**The area rule for magnetic anisotropy**

The free-energy difference between two directions of magnetisation can be read from two magnetisation curves. The derivation below uses equilibrium and saturation, and assumes no particular form of the anisotropy energy. It is then applied to a film with a perpendicular easy axis, where the area contains a shape term.

**1. Premises and conventions**

SI units are used, with B = μ₀(H + M). A homogeneous magnetic body of volume V sits in a uniform field H u, where u is a unit vector and H ≥ 0. H is the applied field, produced by sources outside the body; the body's own demagnetising field is not part of it. All energies are per unit volume of the body.

(a) Temperature and mechanical load are fixed and are the same for both field directions.

(b) A magnetic configuration X gives the direction of the magnetisation at each point. Its magnitude is Mₛ everywhere, independent of field and direction. F(X) is the free energy of the configuration without its interaction with the applied field. It contains anisotropy, exchange and magnetostatic self-energy, and the elastic response at the fixed load.

(c) Magnetisation is reversible in the sense that, at each field, the body is in a configuration of lowest total free energy. The same set of configurations is admitted for both field directions.

(d) For each of the two axes there is a finite field at which the body is uniformly magnetised along that axis. Hₛ denotes a field at least as large as both saturation fields.

M_u(X) is the component along u of the volume-averaged magnetisation, so −Mₛ ≤ M_u ≤ Mₛ. The free energy of the uniform state along u, without its interaction with the applied field, is called f(u). The anisotropy energy density between axes 1 and 2 is f(u₂) − f(u₁).

Premise (d) restricts the axes. Let the uniform magnetisation turn from u by a small angle δ. The field energy −μ₀MₛH cos δ changes in second order, while f changes by δ ∂f/∂δ in first order. The state along u can be a minimum at finite field only if ∂f/∂δ = 0 for every sense of rotation. The two axes are therefore stationary directions of f.

**2. Free energy along a magnetisation curve**

A moment m in a field of outside sources has the interaction energy −μ₀ m·H. The equilibrium free energy in the field H u is thus

G_u(H) = min over X of [F(X) − μ₀H M_u(X)].   (1)

Let X be a minimiser at H and X′ one at H′ > H, and write M_u(H) and M_u(H′) for their magnetisations. At H′ the configuration X is a trial state, whose energy cannot lie below the minimum:

G_u(H′) ≤ F(X) − μ₀H′M_u(H) = G_u(H) − μ₀(H′ − H) M_u(H).

At H the configuration X′ is a trial state in the same way:

G_u(H) ≤ G_u(H′) + μ₀(H′ − H) M_u(H′).

Together these give

−μ₀(H′ − H) M_u(H′) ≤ G_u(H′) − G_u(H) ≤ −μ₀(H′ − H) M_u(H).   (2)

Two consequences follow. First, M_u(H′) ≥ M_u(H), so the equilibrium curve never falls as the field rises. Since M_u cannot exceed Mₛ, a body once saturated along u stays saturated at higher fields.

Second, the free-energy change is an integral. Divide the interval from 0 to Hₛ into n equal steps and add (2) over the steps. The total change G_u(Hₛ) − G_u(0) then lies between two sums, which differ by

μ₀(Hₛ/n)[M_u(Hₛ) − M_u(0)] ≤ 2μ₀MₛHₛ/n.

This bound tends to zero as n grows, and both sums tend to the same integral:

G_u(Hₛ) − G_u(0) = −μ₀ ∫₀^Hₛ M_u(H) dH.   (3)

No derivative of M_u was used, so (3) also covers equilibrium curves with jumps. If several configurations share the lowest energy at some field, any of them may be chosen in (2).

**3. The area rule**

At Hₛ the body is uniformly magnetised along u, hence

G_u(Hₛ) = f(u) − μ₀MₛHₛ.

At zero field the interaction term in (1) vanishes. G_u(0) is then the minimum of F(X), a number G₀ that does not depend on u. Inserting both ends in (3) and writing MₛHₛ as the integral of Mₛ gives

f(u) − G₀ = μ₀ ∫₀^Hₛ [Mₛ − M_u(H)] dH.   (4)

The right side is μ₀ times the area between the magnetisation curve and the saturation line. Subtracting (4) for axis 1 from (4) for axis 2 removes G₀ and Mₛ:

**f(u₂) − f(u₁) = μ₀ ∫₀^Hₛ [M₁(H) − M₂(H)] dH.**   (5)

This is the area rule. The area is signed: parts where curve 2 lies above curve 1 count as negative. A positive result means that axis 2 has the higher free energy. Raising Hₛ further adds nothing, because both curves then equal Mₛ.

For a continuous, piecewise differentiable curve, (4) can be integrated by parts. The boundary term H(Mₛ − M_u) vanishes at both ends, at zero field because H = 0 and at Hₛ because M_u = Mₛ. Thus

f(u) − G₀ = μ₀ ∫ H dM_u, taken from M_u(0) to Mₛ.   (6)

**4. The shape term of a film**

Take a uniformly magnetised film with normal z, treated as infinite in its plane. Let m be the unit vector of the magnetisation. The upper and lower surfaces carry magnetic surface charges +Mₛm_z and −Mₛm_z. Each infinite sheet gives a field of magnitude Mₛ|m_z|/2 on either side. The two contributions cancel outside the film and add inside it to

H_d = −Mₛm_z z.

The magnetostatic self-energy density is

−½μ₀Mₛ m·H_d = ½μ₀Mₛ²m_z².

It equals ½μ₀Mₛ² for magnetisation along z and zero for magnetisation along an in-plane axis x. Let K_u be the difference between x and z of all other contributions to f. The difference given by the area rule is then

K_eff = f(x) − f(z) = K_u − ½μ₀Mₛ².   (7)

With curves plotted against the applied field, the area yields K_eff. The anisotropy without the shape term follows by adding ½μ₀Mₛ².

From here on the admitted configurations are the uniform ones, and z is the direction of lowest f. For a field along +z, the state m = z then minimises f and the field energy together. Hence M_z = Mₛ for every H > 0, and (5) becomes

K_eff = μ₀ ∫₀^Hₛ [Mₛ − M_x(H)] dH.   (8)

**5. Direct check for uniaxial anisotropy of any order**

Let θ be the angle between magnetisation and z, and let s = sin θ. A uniaxial energy with N terms, measured from its value at s = 0, is

e(s) = k₁s² + k₂s⁴ + … + k_N s^(2N).   (9)

The shape term fits this form, since ½μ₀Mₛ²cos²θ = ½μ₀Mₛ² − ½μ₀Mₛ²s². It lowers k₁ by ½μ₀Mₛ² and leaves the higher coefficients unchanged. By definition K_eff = e(1) = k₁ + k₂ + … + k_N.

In a field along x the interaction energy is −μ₀MₛH m_x. For a given s the largest possible m_x is s, so the minimum has m_x = s, and the function to be minimised is

e(s) − μ₀MₛH s, with 0 ≤ s ≤ 1.

Suppose first that e′(s) increases throughout this interval. The minimum then obeys

μ₀MₛH = e′(s)   (10)

until s = 1 is reached at μ₀MₛHₛ = e′(1). With M_x = Mₛs, equation (6) gives

μ₀ ∫ H dM_x = ∫₀¹ e′(s) ds = e(1) − e(0) = k₁ + k₂ + … + k_N.

Each coefficient enters with weight one, as (8) requires.

The saturation field alone gives a different combination. From (9) and (10),

½μ₀MₛHₛ = ½e′(1) = k₁ + 2k₂ + … + N k_N.   (11)

The triangle estimate K_eff = ½μ₀MₛHₛ therefore holds when k₂ + 2k₃ + … + (N − 1)k_N = 0, and in particular when k₁ is the sole term.

**6. A curve with a jump**

If e′(s) does not increase throughout, the equilibrium curve can jump. Take two terms of opposite sign,

e(s) = q(r s² − s⁴), with q > 0 and 1 < r < 6.

Then e(1) = q(r − 1) > 0. The second derivative e″ = q(2r − 12s²) is positive below sᵢ = √(r/6) < 1 and negative above it. An interior minimum must lie at s ≤ sᵢ and satisfy (10); its competitor is the saturated state s = 1. At the field belonging to s, the energy of the saturated state minus that of the interior state is

D(s) = e(1) − e(s) − (1 − s)e′(s).

Its derivative is −(1 − s)e″(s), so D falls as s rises from 0 to sᵢ. It starts at e(1) > 0. Inserting e(s) and factoring gives

D(s) = q(1 − s)²(r − 1 − 2s − 3s²),

which vanishes below s = 1 at

s_j = [√(3r − 2) − 1]/3.   (12)

The condition s_j < sᵢ is equivalent to 3s_j² − 2s_j − 1 < 0, or (3s_j + 1)(s_j − 1) < 0, which holds because 0 < s_j < 1. The equilibrium magnetisation thus follows (10) up to s_j and then jumps to saturation.

Before the jump, μ₀Mₛ dH = e″(s) ds. After it, the integrand of (8) is zero. Integration by parts, with e(0) = e′(0) = 0, gives

∫₀^s_j (1 − s)e″(s) ds = (1 − s_j)e′(s_j) + e(s_j) = e(1).

The last equality is D(s_j) = 0. The area is again K_eff.

The role of premise (c) can now be seen. Suppose that in a rising field the magnetisation stays in the interior minimum until this disappears at sᵢ. The integral then runs to sᵢ instead of s_j. Since (1 − s)e″(s) is positive in between, the area exceeds K_eff.

**7. Numerical illustration: a perpendicular film of the CoFeB/MgO kind**

Consider a model film with an assumed saturation magnetisation Mₛ = 10⁶ A/m and an assumed thickness t = 1.2 nm. Its in-plane curve is assumed to obey

μ₀H = B₁s + B₃s³, with s = M_x/Mₛ,   (13)

where the assumed coefficients are B₁ = 0.20 T and B₃ = 0.10 T. The results below belong to this model.

Both coefficients are positive, so the field increases with s and the curve has no jump. Comparison with (10) gives e′(s) = Mₛ(B₁s + B₃s³), which means k₁ = MₛB₁/2 and k₂ = MₛB₃/4. Saturation occurs at

μ₀Hₛ = B₁ + B₃ = 0.300 T.

Equation (13) can be solved for the magnetisation. With s = 2√(B₁/(3B₃)) sinh v and the identity sinh 3v = 3 sinh v + 4 sinh³v, it becomes

sinh 3v = [3μ₀H/(2B₁)] √(3B₃/B₁).

This yields the curve

M_x(H)/Mₛ = 2√(B₁/(3B₃)) sinh{⅓ arsinh[(3μ₀H/(2B₁))√(3B₃/B₁)]}.

At half the saturation field, M_x/Mₛ = 0.627, whereas a straight line from the origin to saturation would give one half. The curve is bowed upwards, which reduces the area between it and the saturation line.

That area gives, by (6) and (8),

K_eff = Mₛ ∫₀¹ (B₁s + B₃s³) ds = Mₛ(B₁/2 + B₃/4) = 1.25 × 10⁵ J/m³.

The triangle estimate from the saturation field would give ½Mₛ(B₁ + B₃) = 1.50 × 10⁵ J/m³. It exceeds K_eff by k₂ = 25000 J/m³, as (11) predicts for two terms.

The magnetisation component along the field, divided by Mₛ, is plotted against μ₀H for the model film with B₁ = 0.20 T and B₃ = 0.10 T. The in-plane curve runs above the straight line until both reach saturation at μ₀Hₛ. The area between it and the level line for a field along z, which gives K_eff, is therefore smaller than the triangle above the straight line.

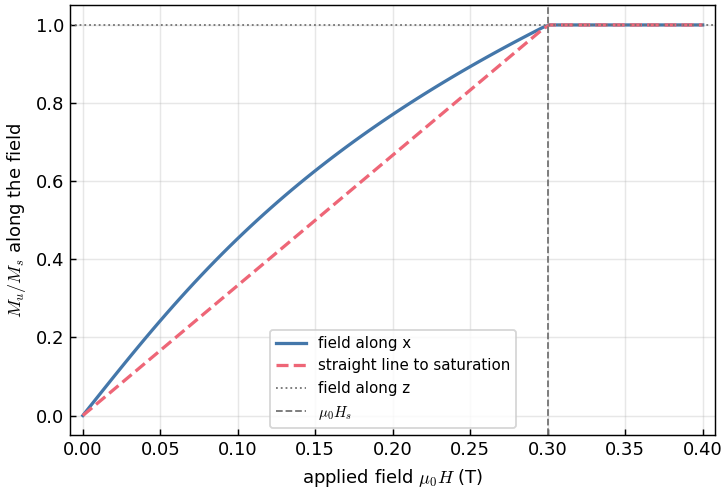

The shape term is ½μ₀Mₛ² = 6.28 × 10⁵ J/m³. Equation (7) then gives the anisotropy without it:

K_u = K_eff + ½μ₀Mₛ² = 7.53 × 10⁵ J/m³.

Per unit film area this is K_u t = 9.04 × 10⁻⁴ J/m², while the net perpendicular anisotropy is K_eff t = 1.50 × 10⁻⁴ J/m². **For this model film, the area between the two curves gives K_eff = 1.25 × 10⁵ J/m³ in favour of the film normal.**